A crystal takes up dopant atoms on a fraction $x$ of its sites. In the regular-solution model, which places the atoms at random, one isolated dopant costs an energy $\Omega$, and $g$ is the mixing free energy per site relative to the separate pure phases. For small $x$,

$$\frac{g}{x}\approx\Omega-kT+kT\ln x .$$

The figure shows three cases with assumed costs. Black dots mark $g=0$, and each dot in panel (a) continues straight down into panel (b).

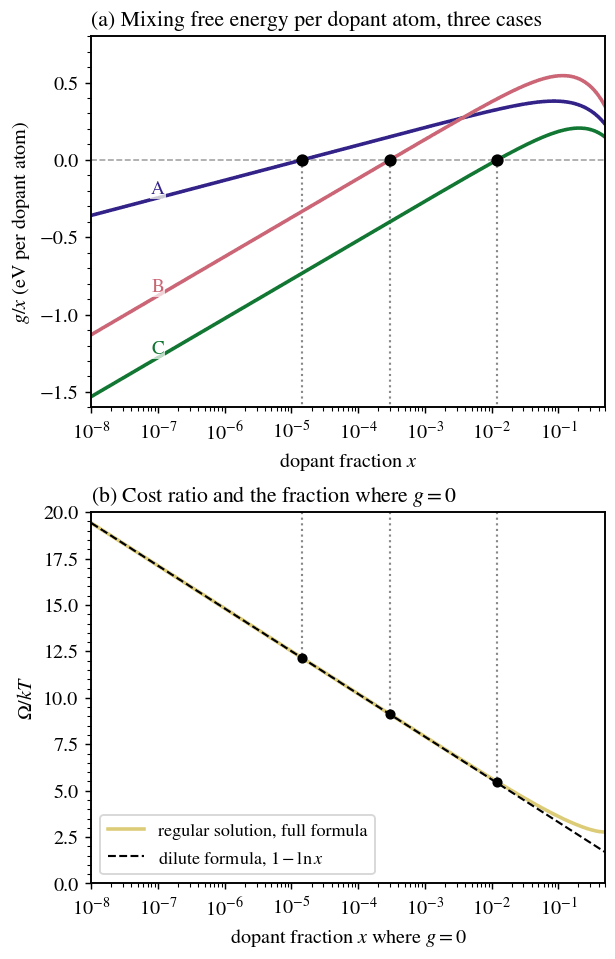

**Exercise**

1. Find the temperature and the cost $\Omega$ for each of A, B and C.
2. Two temperatures and two costs occur, so one combination is missing. Call it D. At what fraction does its $g$ reach zero?
3. At each temperature, by how many decades does the larger cost move the zero? What sets the ratio of the two shifts?

**Solution**

**1.** On the straight parts of panel (a), one decade in $x$ raises $g/x$ by $kT\ln 10$. The slope is therefore a thermometer.

Curve A climbs from −0.36 eV at the left edge to zero at $1.4\times10^{-5}$, which is 3.15 decades. That gives 0.114 eV per decade, so $kT=0.0496$ eV and $T\approx580$ K.

Curve B climbs 1.13 eV over 4.48 decades: 0.252 eV per decade, $kT=0.110$ eV, $T\approx1270$ K. Curve C runs parallel to B, so it has the same temperature.

For the costs, follow each dotted line down to panel (b), read $\Omega/kT$ at the dot, and multiply by the $kT$ just found. A and C both give 0.6 eV, although their dots lie far apart in height. B gives 1.0 eV.

**2.** D has the cost of B and the temperature of A. Its dilute line is curve A raised by 0.4 eV. At 0.114 eV per decade, the zero moves left by

$$\frac{0.4}{0.114}\approx3.5\ \text{decades},$$

from $1.4\times10^{-5}$ to about $4\times10^{-9}$, beyond the left edge of the figure.

Panel (b) agrees. D has $\Omega/kT=1.0/0.0496\approx20.2$, just above the frame, and the dashed line's formula gives $x=e^{1-20.2}\approx5\times10^{-9}$, the same within reading error.

**3.** At the lower temperature the shift is the 3.5 decades found above. At the higher one it is the distance between the dots of C and B, about 1.6 decades. Both follow

$$\Delta\log_{10}x=-\frac{\Delta\Omega}{kT\ln10},$$

so the shifts stand in the inverse ratio of the temperatures: $3.5/1.6\approx1270/580\approx2.2$.

The same law carries over to solubility. The equilibrium limit lies at the minimum of $g$, where $x\approx e^{-\Omega/kT}$, a factor $e$ below the zero in the dilute range. For D that is between 1 and 2 dopants per billion sites.